\section*{Thermal enhancement of Fowler--Nordheim injection}

Electrons leave a degenerate emitter and tunnel through the cell oxide under a strong field. Heating the emitter moves some electrons above its Fermi level, where the barrier is thinner and lower. This guide derives the factor by which the current density rises. At each \textbf{Predict} prompt, write down your own next step before reading on.

\subsection*{Premises and conventions}

\begin{itemize}
\item $q>0$ is the elementary charge, $k$ the Boltzmann constant and $T$ the emitter temperature. $J$ is the magnitude of the current density.
\item All energies are measured from the emitter Fermi level. The barrier height $\phi$ is an energy, and the field magnitude in the oxide is $F$.
\item The oxide begins at $x=0$. Its barrier edge lies at $\phi-qFx$, without an image-force correction, and the oxide is thick enough to contain the classical turning point.
\item The electron mass along $x$ in the oxide is $m$. The mass parallel to the interface is $m_t$ in both emitter and oxide, and the parallel wavevector $\mathbf{k}_t$ is conserved.
\item Transmission follows the WKB exponential with prefactor one. Flow back from the collector is omitted.
\item $\phi$, $m$ and $F$ are held fixed as $T$ changes. The result therefore isolates the effect of the Fermi distribution.
\end{itemize}

Split the total energy into a normal part $W$ and a parallel part:
\begin{equation}
E=W+\varepsilon,\qquad \varepsilon=\frac{\hbar^2k_t^2}{2m_t}.
\end{equation}
Because $\mathbf{k}_t$ and $m_t$ are the same on both sides, $\varepsilon$ is unchanged on entering the oxide. The transmission $D$ then depends on $W$ alone.

\subsection*{Step 1: the tunnelling exponent}

For $W<\phi$ the decay constant in the oxide is
\begin{equation}
\kappa(x)=\frac{\sqrt{2m(\phi-W-qFx)}}{\hbar}.
\end{equation}
It vanishes at the turning point $x_t=(\phi-W)/(qF)$. The WKB transmission is $D=\exp\left(-2\int_0^{x_t}\kappa\,dx\right)$.

\textbf{Predict.} Which power of $\phi-W$ will the exponent contain?

The integrand scales as the square root of $\phi-W$ and the path length as its first power, so the power is $3/2$. Substituting $v=\phi-W-qFx$, with $dx=-dv/(qF)$, gives
\begin{equation}
2\int_0^{x_t}\kappa\,dx
=\frac{2\sqrt{2m}}{\hbar qF}\int_0^{\phi-W}v^{1/2}\,dv
=\frac{4\sqrt{2m}}{3\hbar qF}(\phi-W)^{3/2}.
\end{equation}
Hence
\begin{equation}
D(W)=\exp\left[-\frac{4\sqrt{2m}}{3\hbar qF}(\phi-W)^{3/2}\right].
\end{equation}

\subsection*{Step 2: linearise about the Fermi level}

Expand the exponent to first order in $W$ about $W=0$. Since
\begin{equation}
\frac{d}{dW}(\phi-W)^{3/2}\bigg|_{W=0}=-\frac{3}{2}\phi^{1/2},
\end{equation}
the transmission becomes
\begin{equation}
D(W)\simeq e^{-b+cW},\qquad
b=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF},\qquad
c=\frac{2\sqrt{2m\phi}}{q\hbar F}.
\end{equation}
The constant $c$ is an inverse energy: raising $W$ by $1/c$ multiplies the transmission by $e$. From here on, this exponential form is taken for every $W$, and the bottom of the emitter band is moved to $W=-\infty$. These two replacements define the linearised model.

\subsection*{Step 3: count the arriving electrons}

With two spin states, the current density is
\begin{equation}
J=\frac{2q}{(2\pi)^3}\int d^2k_t\int_{v_x>0}dk_x\,v_x\,f(W+\varepsilon)\,D(W),
\qquad f(E)=\frac{1}{1+e^{E/kT}}.
\end{equation}

\textbf{Predict.} Does the emitter's mass along $x$ survive in the result?

It cancels. At fixed $\mathbf{k}_t$ the velocity is $v_x=\hbar^{-1}\,\partial W/\partial k_x$, so $v_x\,dk_x=dW/\hbar$. For the parallel directions,
\begin{equation}
d^2k_t\to 2\pi k_t\,dk_t=\frac{2\pi m_t}{\hbar^2}\,d\varepsilon.
\end{equation}
Collecting the factors yields
\begin{equation}
J=\frac{qm_t}{2\pi^2\hbar^3}\int_{-\infty}^{\infty}D(W)\,S(W)\,dW,
\qquad S(W)=\int_0^\infty f(W+\varepsilon)\,d\varepsilon.
\end{equation}
An antiderivative of $f(E)$ is $-kT\ln(1+e^{-E/kT})$, which vanishes as $E\to\infty$. Therefore
\begin{equation}
S(W)=kT\ln\left(1+e^{-W/kT}\right),\qquad \frac{dS}{dW}=-f(W).
\end{equation}

In the linearised model all dependence on temperature sits in one integral:
\begin{equation}
J(T)=\frac{qm_t}{2\pi^2\hbar^3}\,e^{-b}\,A(T),\qquad
A(T)=\int_{-\infty}^{\infty}e^{cW}S(W)\,dW.
\end{equation}

\subsection*{Step 4: find the condition for a finite current}

\textbf{Predict.} The transmission grows with $W$ while the supply falls. Which one wins at large $W$?

For $W\gg kT$ the supply approaches $kT\,e^{-W/kT}$, so the integrand approaches $kT\,e^{(c-1/kT)W}$. The integral converges at its upper end if and only if
\begin{equation}
ckT<1.
\end{equation}
At the lower end $S$ approaches $-W$, and $e^{cW}$ makes the integral converge because $c>0$. The condition $ckT<1$ is assumed in all that follows for $T>0$.

\subsection*{Step 5: evaluate the cold current}

As $T\to0$, $S(W)$ tends to $-W$ for $W<0$ and to zero for $W>0$. Thus
\begin{equation}
A(0)=\int_{-\infty}^{0}(-W)e^{cW}\,dW=\frac{1}{c^2}.
\end{equation}
Inserting $c^2=8m\phi/(q^2\hbar^2F^2)$ gives the Fowler--Nordheim form
\begin{equation}
J(0)=\frac{q^3m_tF^2}{16\pi^2\hbar m\phi}\,
\exp\left(-\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF}\right).
\end{equation}

\subsection*{Step 6: reduce the warm integral}

\textbf{Predict.} How can the logarithm in $S$ be removed?

Integrate by parts, using $dS/dW=-f$:
\begin{equation}
A(T)=\left[\frac{e^{cW}S(W)}{c}\right]_{-\infty}^{\infty}
+\frac{1}{c}\int_{-\infty}^{\infty}e^{cW}f(W)\,dW.
\end{equation}
The limits found in Step 4 make the boundary term vanish at both ends. With $u=W/kT$ and $a=ckT$,
\begin{equation}
A(T)=\frac{kT}{c}\,K(a),\qquad
K(a)=\int_{-\infty}^{\infty}\frac{e^{au}}{1+e^u}\,du,\qquad 0<a<1.
\end{equation}

\subsection*{Step 7: evaluate $K(a)$ by a contour}

Let $g(z)=e^{az}/(1+e^z)$. Integrate it counterclockwise around the rectangle with corners $-R$, $R$, $R+2\pi i$ and $-R+2\pi i$.

\textbf{Predict.} Why is a height of $2\pi$ useful?

The denominator repeats under $z\to z+2\pi i$, while the numerator gains the factor $e^{2\pi ia}$. The upper side, traversed from right to left, therefore contributes $-e^{2\pi ia}$ times the integral along the lower side.

On the right side $|g|\le e^{aR}/(e^R-1)$, and on the left side $|g|\le e^{-aR}/(1-e^{-R})$. Both bounds tend to zero as $R\to\infty$ because $0<a<1$. The vertical sides have fixed length, so their contributions vanish.

The one pole inside is at $z=i\pi$. The derivative of $1+e^z$ there is $-1$, so the residue is $-e^{i\pi a}$. The residue theorem gives
\begin{equation}
\left(1-e^{2\pi ia}\right)K(a)=-2\pi i\,e^{i\pi a}.
\end{equation}
Dividing both sides by $e^{i\pi a}$ turns the bracket into $e^{-i\pi a}-e^{i\pi a}=-2i\sin(\pi a)$. Hence
\begin{equation}
K(a)=\frac{\pi}{\sin(\pi a)}.
\end{equation}

\subsection*{Step 8: form the ratio}

The prefactor and $e^{-b}$ cancel between the warm and cold currents:
\begin{equation}
\frac{J(T)}{J(0)}=\frac{A(T)}{A(0)}
=c^2\,\frac{kT}{c}\,\frac{\pi}{\sin(\pi ckT)}.
\end{equation}
The result is
\begin{equation}
\boxed{\frac{J(T)}{J(0)}=\frac{\pi ckT}{\sin(\pi ckT)},\qquad
c=\frac{2\sqrt{2m\phi}}{q\hbar F},\qquad 0<ckT<1.}
\end{equation}

Two limits follow. For $ckT\to0$ the expansion of the sine gives
\begin{equation}
\frac{J(T)}{J(0)}=1+\frac{(\pi ckT)^2}{6}+O\left[(ckT)^4\right].
\end{equation}
For $ckT\to1$ from below the sine tends to zero and the ratio diverges, in agreement with the convergence condition.

\textbf{Predict.} At fixed $T$, does a lower field raise or reduce the enhancement?

It raises it, as long as $ckT<1$. Put $X=\pi ckT$, which is proportional to $1/F$. Then
\begin{equation}
\frac{d}{dX}\frac{X}{\sin X}=\frac{\sin X-X\cos X}{\sin^2X}.
\end{equation}
The numerator is zero at $X=0$ and has derivative $X\sin X>0$ for $0<X<\pi$. It is therefore positive throughout this interval, and the ratio grows as $F$ falls. The current $J(0)$ itself falls with $F$, since both its prefactor and its exponential decrease.

\subsection*{Numerical illustration: an automotive embedded EEPROM}

Consider a model cell at 425 K. The assumed parameters are an oxide field of 1 V/nm, a barrier height of 3 eV, a tunnelling mass of 0.4 free-electron masses and an oxide thickness of 8 nm. The emitter band is assumed to begin 2 eV below the Fermi level. Electrons at this lowest energy have their turning point at 5 nm, inside the oxide.

The slope constant and thermal energy are
\begin{equation}
c=\text{11.2 eV}^{-1},\qquad
kT=\text{0.0366 eV}.
\end{equation}
Their product is $ckT=$ 0.411, so the convergence condition holds. For these parameters the linearised model has its divergence at $T=1/(ck)=$ 1030 K. At the cell temperature,
\begin{equation}
\frac{J(T)}{J(0)}=\frac{\pi ckT}{\sin(\pi ckT)}=\text{1.34}.
\end{equation}

The two replacements of Step 2 can be checked by restoring the $3/2$ power in $D(W)$ and the finite band depth $U$. Over the tunnelling energies below the barrier top, the ratio is
\begin{equation}
\frac{\displaystyle\int_{-U}^{\phi}D(W)S(W)\,dW}
{\displaystyle\int_{-U}^{0}D(W)(-W)\,dW}=\text{1.36}.
\end{equation}
This differs from the linearised value by 0.92 per cent. In the linearised model, the spread of the Fermi distribution raises the injected current density of this cell by 34.4 per cent over its zero-temperature value at the same field.

Emitter temperature $T$ is varied in the plot of both ratios, with the field held at 1 V/nm, the barrier height at 3 eV, the tunnelling mass at 0.4 free-electron masses and the band depth at 2 eV. The two curves nearly coincide at the cell temperature. At the hot end the linearised ratio rises well above the other, as it approaches its divergence at 1030 K.

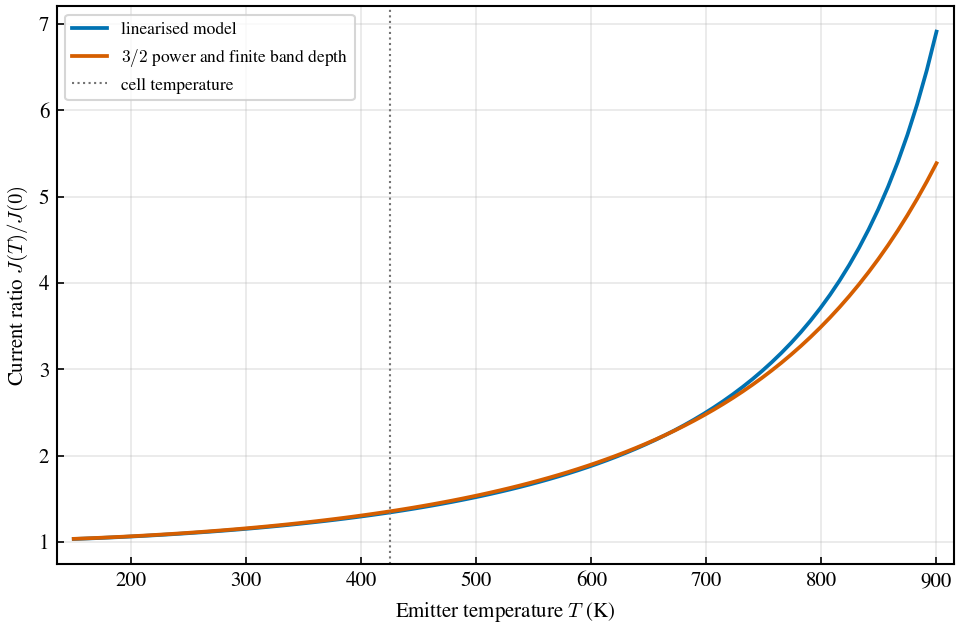

